Centring the current on an inductive coil, and what moves it

A multi-turn spiral coil drives an inductive discharge at 13.56 MHz. The conductor is 3 m long, and waves travel along it with a slow-wave factor n = 1.3, meaning that the phase constant is β = nω/c. One end is the feed. The other end, the far end, is connected to ground through a capacitor C that carries the whole coil current at that end.

The question: if one condition is changed, which way does the current pattern respond, and by how much? At each stop, commit to an answer before reading on.

The model

Treat the coil as a uniform, lossless transmission line of length l, with inductance L′ and capacitance C′ per unit length. Coupling between turns enters through these two constants alone. Then

β = ω√(L′C′) and Z₀ = √(L′/C′).

The characteristic impedance is an assumed parameter, Z₀ = 300 Ω. Capacitances and voltages computed from it belong to this model coil.

Phasors carry the time factor exp(+jωt). Current is positive from the feed towards the far end, and V is the voltage to ground. Let s be the distance measured back from the far end, so that the feed is at s = l. The line equations become

dV/ds = jωL′ I,
dI/ds = jωC′ V.

Stop 1. At the far end V = I/(jωC). Does the current grow or shrink as you step back from that end?

Insert the end condition into the second equation: dI/ds = (C′/C) I at s = 0. The slope has the same sign as the current, so the current grows as you step back. Since C′ = β/(ωZ₀), the slope is β I/(ωCZ₀). Combining the line equations gives d²I/ds² = −β²I, and the solution with this starting value and slope is

I(s) = I(0) [cos βs + (1/(ωCZ₀)) sin βs].

Define an angle ψ between 0 and π/2 by

tan ψ = 1/(ωCZ₀).

The bracket is then cos(βs − ψ)/cos ψ, and so

I(s) = Iₘ cos(βs − ψ),
V(s) = jZ₀Iₘ sin(βs − ψ).

The current crest Iₘ lies at s = ψ/β, provided that ψ ≤ βl. Write φ = βl for the electrical length. Relative to the crest, the end currents are

far end: cos ψ,
feed: cos(φ − ψ).

These two expressions, with φ = nωl/c and the definition of ψ, answer every question below.

The centred coil

Stop 2. Which capacitor puts the crest in the middle, and how large are the end currents then?

The crest is at s = l/2 when ψ = φ/2. This requires φ < π, so that ψ stays below π/2. Hence

C = 1/[ωZ₀ tan(βl/2)],

and both end currents are cos(βl/2) times the crest current.

No other crest position on the coil gives a larger ratio of smallest to largest current. If the current passes through zero on the coil, the ratio is zero. Otherwise the smallest current sits at the end farther from the crest, and that distance is least, namely l/2, when the crest is central.

For the coil considered here:

electrical length φ = 1.11 rad
capacitor C = 63.2 pF
end-to-centre current ratio = 0.850

This is the reference state. Each change below starts from it.

Change 1: the capacitor is replaced by a direct connection to ground

Stop 3. Where does the crest go? Does the feed current, relative to the crest, rise or fall?

Reasoning. A direct connection forces V = 0 at the far end. The current slope is proportional to V, so the current is flat there. The crest moves from the middle to the far end, and the feed is now a full coil length away from it instead of half a length. The ratio must fall.

Calculation. Put ψ = 0. The far-end current equals the crest, and the feed current is cos φ times the crest. Because φ < π/2 here, this is also the ratio of the smallest to the largest current on the coil. It falls from 0.850 to 0.446.

The feed voltage responds too. Its magnitude is Z₀Iₘ sin(φ/2) for the centred coil and Z₀Iₘ sin φ for the grounded one. At equal crest current, grounding multiplies the feed voltage by

sin φ / sin(φ/2) = 2 cos(φ/2) = 1.70.

The centred coil shares its voltage between two ends of opposite sign. The grounded coil carries it all at the feed.

Change 2: the frequency is doubled and the capacitor is chosen again

The drive goes to 27.12 MHz. Keep l, n and Z₀ fixed, and choose C so that the crest is central again.

Stop 4. You already know the new end-to-centre ratio. Which earlier number is it? Must C become one half, one quarter, or less than one quarter of its old value?

Reasoning. Doubling ω doubles β. Half the coil now has the electrical length that the whole coil had before. The new centred ratio must therefore equal the old grounded ratio.

For the capacitor, two factors work in the same direction. The factor 1/ω halves C. The tangent in the denominator has its angle doubled, and

tan φ = 2 tan(φ/2) / [1 − tan²(φ/2)],

which for φ < π/2 is more than twice tan(φ/2). So C drops below one quarter.

Calculation. The ratio of new to old capacitance is

C_new/C_old = tan(φ/2)/(2 tan φ) = [1 − tan²(φ/2)]/4 = 0.154.

The new capacitor is 9.75 pF, and the end-to-centre ratio is 0.446.

With a grounded end at this frequency, the electrical length would exceed π/2. The current would pass through zero at a distance π/(2β) = 2.13 m from the far end and have the opposite sign beyond that point. The centred coil has no such reversal, since its electrical length is still below π.

The plot below shows the current along the coil, relative to its crest, for the centred and the grounded far end at 13.56 MHz and at 27.12 MHz, with l = 3 m and n = 1.3 held fixed. At the feed, the centred curve for the doubled frequency meets the grounded curve for the original one, which is the equality predicted at Stop 4. Only the grounded coil at the doubled frequency has a current that changes sign.

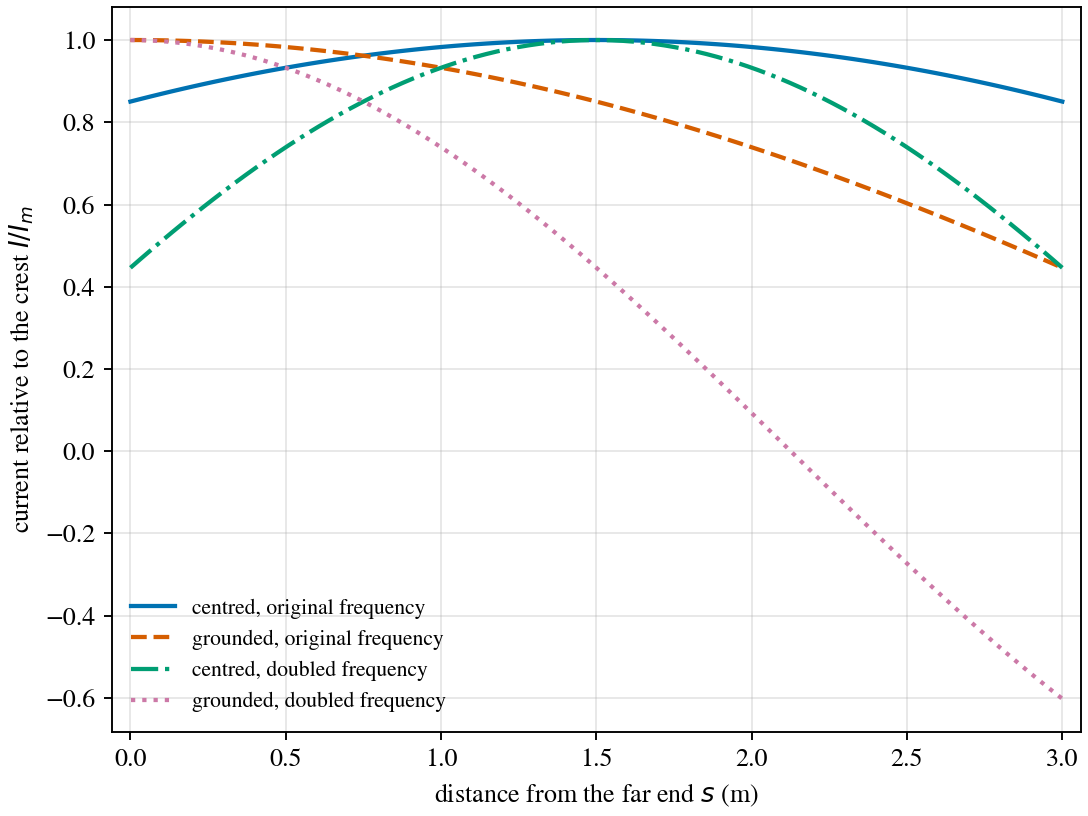

Change 3: the capacitor is too large

Return to 13.56 MHz. Multiply C by 1.1 and change nothing else.

Stop 5. Towards which end does the crest move?

Reasoning. Follow the capacitor to its extreme. An infinite C has zero reactance and acts as a direct connection to ground, which puts the crest at the far end. Since tan ψ falls steadily as C grows, each increase of C moves the crest towards the far end.

For the size, differentiate tan ψ = 1/(ωCZ₀) at fixed ω and Z₀:

δψ = −sin ψ cos ψ (δC/C) = −½ sin φ (δC/C),

where the last form uses ψ = φ/2. The crest is at s = ψ/β, so its shift towards the far end is, to first order,

Δ = [sin φ/(2β)] (δC/C).

This predicts Δ = 12.1 cm.

Calculation. The full expression is Δ = l/2 − ψ/β with the new ψ, and it gives 11.3 cm. The feed current drops to 0.828 of the crest, and the far-end current rises to 0.872. The end that the crest approaches gains, and the other end loses.

Change 4: the coil is lengthened and the old capacitor stays

Let the length be 3.6 m, with the same β, Z₀ and C.

Stop 6. How far does the crest move relative to the far end?

Reasoning. It does not move at all. The angle ψ contains ω, C and Z₀, but not l. The distance ψ/β from the far end is therefore fixed, and all the added length appears between the crest and the feed. The midpoint of the coil, however, moves away from the far end by half the added length. The crest is left off centre by that amount, on the far-end side.

Calculation. The crest remains 1.50 m from the far end and is now 2.10 m from the feed. It lies 30 cm from the new midpoint. The far-end current ratio is still 0.850, while the feed ratio falls to 0.714.

Stop 7. Should the capacitor be increased or decreased to restore symmetry? Will the ratio then return to its original value?

The crest must move away from the far end, so by Change 3 the capacitor must decrease. The formula gives 49.9 pF. The restored ratio is cos(βl/2) with the longer l, which is 0.787. This lies above the feed ratio of the mistuned coil but below the original value. A capacitor places the crest. It does not shorten the line.

Change 5: the frequency drifts and the capacitor stays

Take the original length and multiply the frequency by 1.02, which gives 13.83 MHz. Keep C, n and Z₀.

Stop 8. Compare this with an equal fractional increase of C. Does the crest move the same way? By less, by the same amount, or by more?

Reasoning. Frequency enters tan ψ = 1/(ωCZ₀) exactly as C does, so this part gives the same shift towards the far end. Frequency also increases β. The distance ψ/β shrinks for this second reason as well. The two contributions add:

Δ = [l/2 + sin φ/(2β)] (δω/ω), to first order.

The first term exceeds the second, because their ratio is φ/sin φ, which is greater than 1 for 0 < φ < π. Hence a small fractional change of frequency moves the crest more than twice as far as the same fractional change of capacitance.

Calculation. The first-order prediction is 5.42 cm, and the full expression gives 5.28 cm. The feed ratio falls to 0.834.

Change 6: the inductance per unit length falls

Now let the discharge act on the coil. Model it as a lossless change that multiplies L′ by an assumed factor 0.9 and leaves C′ unchanged. The frequency is again 13.56 MHz, and the capacitor is the original one.

Stop 9. You can predict the entire current pattern from Change 5. How?

Reasoning. Both β and Z₀ are proportional to √L′. The pattern depends on φ = ωl√(L′C′) and on tan ψ = 1/(ωCZ₀). In each of these, ω and L′ appear through the product ω√L′. Multiplying L′ by a factor k therefore gives the same relative current pattern as multiplying ω by √k.

A fall in L′ acts like a fall in frequency, so the crest moves towards the feed. For small changes, the fractional change of √L′ is half that of L′. The shift towards the far end is then

Δ = ½ [l/2 + sin φ/(2β)] (δL′/L′),

which is negative here. Its predicted magnitude is 13.6 cm.

Calculation. The full expression gives a shift of 14.9 cm towards the feed.

Stop 10. The coil has become electrically shorter. Has its current become more uniform?

Two effects compete. A shorter electrical length favours uniformity, but the displaced crest works against it. The far-end current settles the matter: Z₀ has fallen, so tan ψ has risen, and cos ψ must be smaller than before. It drops from 0.850 to 0.838, while the feed ratio rises to 0.890. The ratio of smallest to largest current has become worse.

Choosing the capacitor again reverses that verdict. The centred condition with the new β and Z₀ asks for 71.1 pF, a larger value than the original. Both ends then carry 0.865 of the crest current, which is better than the reference state. The benefit of the shorter electrical length appears once the crest is returned to the middle.

The responses side by side

The first number is the shift of the crest from the coil's midpoint, counted positive towards the far end. The second is the smallest current on the coil divided by the largest.

Reference state: 0 cm; 0.850
Far end grounded: 150 cm; 0.446
Frequency doubled, C chosen again: 0 cm; 0.446
C multiplied by 1.1: 11.3 cm; 0.828
Length 3.6 m, old C: 30 cm; 0.714
Frequency multiplied by 1.02, old C: 5.28 cm; 0.834
L′ multiplied by 0.9, old C: −14.9 cm; 0.838

A last prediction

Stop 11. Suppose Z₀ is halved while β and ω stay fixed, and C is chosen again for a central crest. What happens to C and to the current ratio?

The centred condition fixes the product ωCZ₀ at 1/tan(βl/2). Halving Z₀ therefore doubles C, to 126 pF. The current ratio cos(βl/2) contains no impedance and stays at 0.850. The feed voltage at equal crest current, Z₀Iₘ sin(βl/2), is halved.

Two questions thus settle any such change. Does it alter the electrical length φ? That sets the best ratio available with the crest on the coil. Does it alter ψ relative to φ/2? That decides whether the coil attains it.